Flux peaking in an axial channel: locating interstitial Au in Si ⟨110⟩

A beam of He ions that enters a crystal along a channel axis is redistributed across the channel, and an impurity atom scatters ions in proportion to the flux at its position. We derive this flux and then run the argument backwards. From four backscattering counts we infer what fraction of the Au sits near the channel centre, how far from the centre it sits, and how deep the potential well of the channel is, each with its standard error.

1. The data

He ions of energy E = 1.0 MeV strike a Si crystal that contains dilute Au. The tilt ψ is the angle between the beam and the ⟨110⟩ axis; it is quoted in degrees and enters the formulas in radians. Four runs use the same nominal dose and the same detector. In the reference run R the beam is oriented so that the flux in the crystal is uniform. The Au counts N below are made for the exercise and rounded to three figures.

Run | Tilt | Au counts N | Yield Y = N/N_R
0 | aligned | 25300 | 2.505
1 | 0.10° | 18500 | 1.832
2 | 0.20° | 11900 | 1.178
R | reference | 10100 | 1

We write y = Y − 1 for the excess yield of a run.

2. The model

The model crystal has the diamond structure, with 8 atoms in a cube of edge a, and an assumed lattice constant a = 0.54 nm. Along ⟨110⟩ its atoms form rows with spacing a/√2, so the number of rows per unit area is (8/a³)(a/√2) = 4√2/a². Six rows border each channel and each row borders three channels, which leaves two rows per channel. The cross-section of one channel is therefore

A₀ = a²/(2√2) = 0.103 nm².

Four premises describe the ions and the Au.

(a) The ions move classically, nonrelativistically and at small angles to the axis, in a potential U that is averaged along the axis and periodic across it. In each channel U has a single minimum, which we call the centre and where we set U = 0.

(b) The beam is parallel and covers the entrance face uniformly. Energy loss and random deflections are left out, so each ion conserves its transverse energy E⊥ = p²/(2M) + U. Here p is the transverse momentum and M the ion mass.

(c) At the depth of the Au the beam is in statistical equilibrium: ions of a given E⊥ are spread uniformly over all transverse positions and momenta that have this energy.

(d) The Au does not change U, and each Au atom contributes counts in proportion to the flux at its position.

Label each point of the channel by the area A enclosed by the equipotential through it, that is, the area in which the potential is no higher than at that point. We take A to grow continuously with U, from 0 at the centre to A₀, and write x = A/A₀. Equal intervals of x then hold equal areas. The relative flux F is the local flux divided by that of a uniform beam of the same dose.

3. The flux of an aligned beam

First find where an ion of given E⊥ spends its time. By premise (c), its probability density at a point is proportional to the integral over the two components of the transverse momentum,

∫ δ(E⊥ − U − p²/(2M)) 2πp dp = 2πM for U < E⊥,

where δ is the Dirac delta function. The integral vanishes for U > E⊥. Its value follows from the substitution K = p²/(2M), which turns 2πp dp into 2πM dK. Since 2πM does not depend on position, the ion is spread evenly over the whole area that it can reach.

An ion of an aligned beam enters with p = 0. If it enters on the equipotential that encloses A′, its transverse energy is the potential there. It can reach the area A′, and its probability density inside that area is 1/A′.

Now add up the ions. A fraction dA′/A₀ of the beam enters between A′ and A′ + dA′. A point with label A is reached by the ions with A′ > A. At small angles all ions advance at the same speed, so flux is proportional to density. Dividing by the density 1/A₀ of a uniform beam gives

F = A₀ ∫ (1/A′) dA′/A₀, taken from A to A₀,

F = ln(A₀/A) = −ln x.   (1)

This is logarithmic flux peaking. Neither the depth of the well nor the shape of the equipotentials appears in it.

The share of the beam inside the equipotential x is the integral of F from 0 to x, which is x(1 − ln x). At x = 1 it equals 1, so the spatial mean of F is 1 and the divergence at the centre carries a finite number of ions. The flux exceeds that of a uniform beam for x < 1/e and falls below it farther out. The innermost tenth of the area carries 33.0 percent of the beam.

4. The flux of a tilted beam

A tilt gives each ion the transverse kinetic energy Eψ² on entry. To turn this energy into an area we need one more premise.

(e) The potential rises in proportion to the enclosed area, U = U₀x, with an unknown well depth U₀.

Define the reduced tilt

τ = Eψ²/U₀ = (ψ/ψ_c)², with ψ_c = √(U₀/E),

and take 0 ≤ τ ≤ 1. An ion that enters at x′ has the reduced transverse energy w = E⊥/U₀ = x′ + τ, so w is spread evenly from τ to 1 + τ.

Ions with w < 1 fill the fraction w of the channel and reach the point x if w > x. They contribute the integral of dw/w from max(x, τ) to 1. Ions with w > 1 make up the fraction τ of the beam. They can reach every point of the periodic cross-section, so they add a uniform flux τ. The sum is

F(x, τ) = τ − ln max(x, τ).   (2)

At τ = 0 this is equation (1), and at τ = 1 the flux is uniform. In between, the tilt cuts off the peak and leaves a plateau over x ≤ τ. The plateau contributes τ² − τ ln τ to the spatial mean and the rest of the channel contributes 1 − τ² + τ ln τ, so the mean is still 1.

5. From flux to yield

The last premise describes the Au.

(f) A fraction f of the Au, the central group, occupies interstitial positions with x ≤ τ₁, where τ₁ is the reduced tilt of run 1. The remainder is spread evenly over the cross-section.

The evenly spread Au sees the mean flux 1. With ⟨…⟩ denoting an average over the central group, the yield is Y = 1 − f + f⟨F⟩, so y = f(⟨F⟩ − 1).

In the aligned run ⟨F⟩ = −⟨ln x⟩. This run therefore probes the geometric mean x_g, defined by ln x_g = ⟨ln x⟩, whether the atoms share one site or are smeared by vibration. To express it as a length, give each equipotential the radius √(A/π) of a circle of equal area. The geometric mean of this radius is r_g = √(x_g A₀/π).

In runs 1 and 2 the whole central group lies on the plateau, where the flux does not depend on x. For τ₂ < 1 the three excess yields are

y₀ = f L, with L = −ln x_g − 1,   (3)

y₁ = f g₁ and y₂ = f g₂,   (4)

where g₁ and g₂ are the values at τ₁ and τ₂ of

g(τ) = τ − 1 − ln τ.

The aligned run by itself cannot separate the amount of central Au from its position. With f = 1, equation (3) gives r_g = 0.052 nm; with f = 1/2, the same count gives 0.024 nm. Since y₀ is positive and f ≤ 1, the first value is an upper bound. The tilted runs remove the ambiguity, because equations (4) contain f and U₀ but not x_g.

6. Solving for the parameters

Divide the two equations (4) to eliminate f. With m = (ψ₂/ψ₁)² = 4 we have τ₂ = mτ₁, and

y₂/y₁ = g(mτ₁)/g(τ₁).   (5)

Before solving, check that the root is unique. Since τ is proportional to 1/U₀, the derivative of g with respect to ln U₀ is h = 1 − τ. The logarithm of the right side of (5) thus has the derivative h₂/g₂ − h₁/g₁ = D/(g₁g₂), where

D = g₁h₂ − g₂h₁.

The ratio g/h equals −1 + ∫ ds/(1 − s + sτ), with s running from 0 to 1. For τ < 1 it is positive and falls as τ grows. Hence g₁/h₁ > g₂/h₂, and D is positive. The right side of (5) therefore rises steadily with U₀, from 0 at τ₂ = 1 towards 1 for a very deep well. Any measured ratio between 0 and 1 has one solution.

The data give y₂/y₁ = 0.214. Solving (5) numerically yields τ₁ = 0.104 and τ₂ = 0.416, with g₁ = 1.37 and g₂ = 0.293. The parameters follow in turn:

U₀ = Eψ₁²/τ₁ = 29.3 eV, so that ψ_c = 0.310°,

f = y₁/g₁ = 0.608,

x_g = exp(−1 − y₀/f) = 0.0310, so that r_g = 0.0319 nm.

The solution satisfies τ₂ < 1, f < 1 and x_g < τ₁, as the premises require.

Solving for the parameters amounts to passing the yield Y = 1 − f + fF, with F from (2), through the three data points, as the plot shows for U₀ = 29.3 eV and a central group placed at the single position x = x_g. The yield of the solution is nearly flat up to ψ_c√x_g = 0.055°, where the plateau reaches the Au, and then falls towards 1. The curves for f = 1 and f = 1/2, drawn with the same U₀ and with r_g = 0.052 nm and 0.024 nm respectively, match the aligned run equally well but pass above and below the two tilted runs.

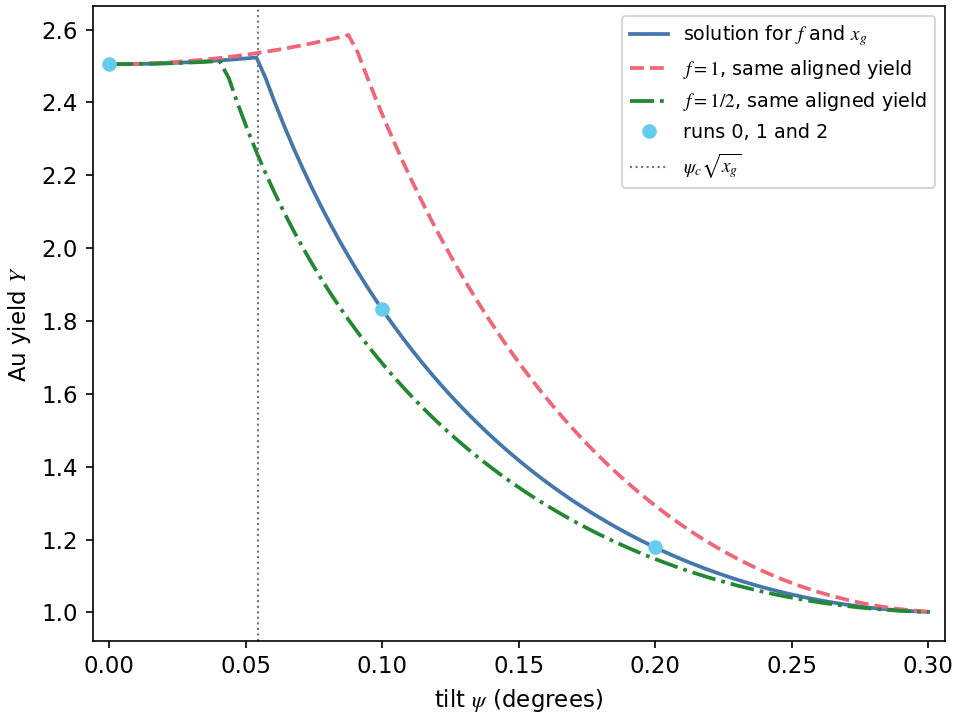

7. How errors in the data carry through

Let ηₖ be a small relative error in the count of run k, and let Δ denote the resulting first-order change in a quantity. All three yields share the reference count, so

Δyᵢ = Yᵢ(ηᵢ − η_R), for i = 0, 1, 2.   (6)

Differentiating (3) and (4) gives

Δy₀ = L Δf − f Δln x_g,

Δyᵢ = gᵢ Δf + f hᵢ Δln U₀, for i = 1, 2.

Solve the pair for runs 1 and 2 first, then insert Δf in the equation for run 0:

Δf = (h₂ Δy₁ − h₁ Δy₂)/D,   (7)

Δln U₀ = (g₁ Δy₂ − g₂ Δy₁)/(fD),   (8)

Δln x_g = (L Δf − Δy₀)/f.   (9)

Here h₁ = 0.896, h₂ = 0.584, D = 0.536 and L = 2.47. As the two tilts approach each other D tends to zero, and the errors grow without bound. Equation (9) shows the price of a logarithmic peak: an absolute error in a yield or in f becomes a relative error in the area. The relative error of r_g is half that of x_g.

We take three independent sources of error in each run. Poisson counting contributes the relative variance 1/N. The delivered dose has an assumed relative standard error ε = 1 percent. The tilt has an assumed standard error σ_ψ = 0.002°.

A tilt error Δψ changes τ by 2τ Δψ/ψ. Since dg/dτ = −h/τ, it changes the excess yield of run 1 or 2 by −2fh Δψ/ψ. Dividing by Y converts this to a relative error of the count, so the variance of η in these runs is

σᵢ² = 1/Nᵢ + ε² + [2f hᵢ σ_ψ/(ψᵢYᵢ)]².   (10)

The last term is absent in run 0, because τ is quadratic in ψ, and in run R, where the flux is uniform.

Inserting (6) into (7) to (9) gives the change of each parameter per unit ηₖ:

Run | σₖ in percent | Δf/ηₖ | Δln U₀/ηₖ | Δln x_g/ηₖ
0 | 1.18 | 0 | 0 | -4.12
1 | 1.72 | 2.00 | -1.65 | 8.12
2 | 1.48 | -1.97 | 4.94 | -8.01
R | 1.41 | -0.03 | -3.30 | 4.01

The four runs are independent. To obtain the variance of a parameter, multiply each entry of its column by σₖ, square, and add. The standard errors are 0.045 for f, 0.091 for ln U₀ and 0.20 for ln x_g.

The covariance of two parameters is the sum of the products of their entries, each weighted by σₖ². For f and ln x_g it gives the correlation coefficient 0.92. The positive sign follows from (3): more central Au, placed farther from the centre, produces the same aligned yield.

The two tilted runs supply 86 percent of the variance of ln x_g, through the term L Δf in (9). Removing the counting term from every run would lower the relative error of r_g from 9.9 percent to 8.4 percent. 

8. Errors common to several runs

A dose calibration error shared by all four runs makes the ηₖ equal, and it cancels in (6).

A common scale error in the tilts leaves m unchanged, and with it τ₁, f and x_g. It multiplies the inferred U₀ by the square of the scale factor. The assumed lattice constant enters through A₀, so r_g is proportional to a, while f, x_g and U₀ do not depend on it.

Suppose that a fraction χ of the ions is dechannelled into a uniform flux, with the same χ at every transverse energy and in each of runs 0, 1 and 2. Then F becomes χ + (1 − χ)F, and every excess yield is multiplied by 1 − χ. The ratios of the excess yields are unchanged, and so are U₀ and x_g. The analysis returns (1 − χ)f in place of f.

Suppose instead that run 0 has a residual reduced tilt τ_m ≤ 1 and that the central group sits at a single x. Equating (2) to −ln x_app gives the apparent position

x_app = max(x, τ_m) exp(−τ_m).

For τ_m ≤ x this is too small by at most the factor exp(−x). For τ_m > x it depends on the tilt and no longer on the site. To resolve the position found here, run 0 must therefore be aligned to within ψ_c√x_g = 0.055°.

9. Result

Under premises (a) to (f), with the assumed lattice constant and the assumed dose and tilt errors, the four counts give these parameters of the model, each with its first-order standard error:

Fraction of Au in the central group: f = 0.608 ± 0.045

Enclosed fraction of the channel area: x_g = 0.031 ± 0.006

Equivalent distance from the centre: r_g = 0.032 ± 0.003 nm

Well depth: U₀ = 29.3 ± 2.7 eV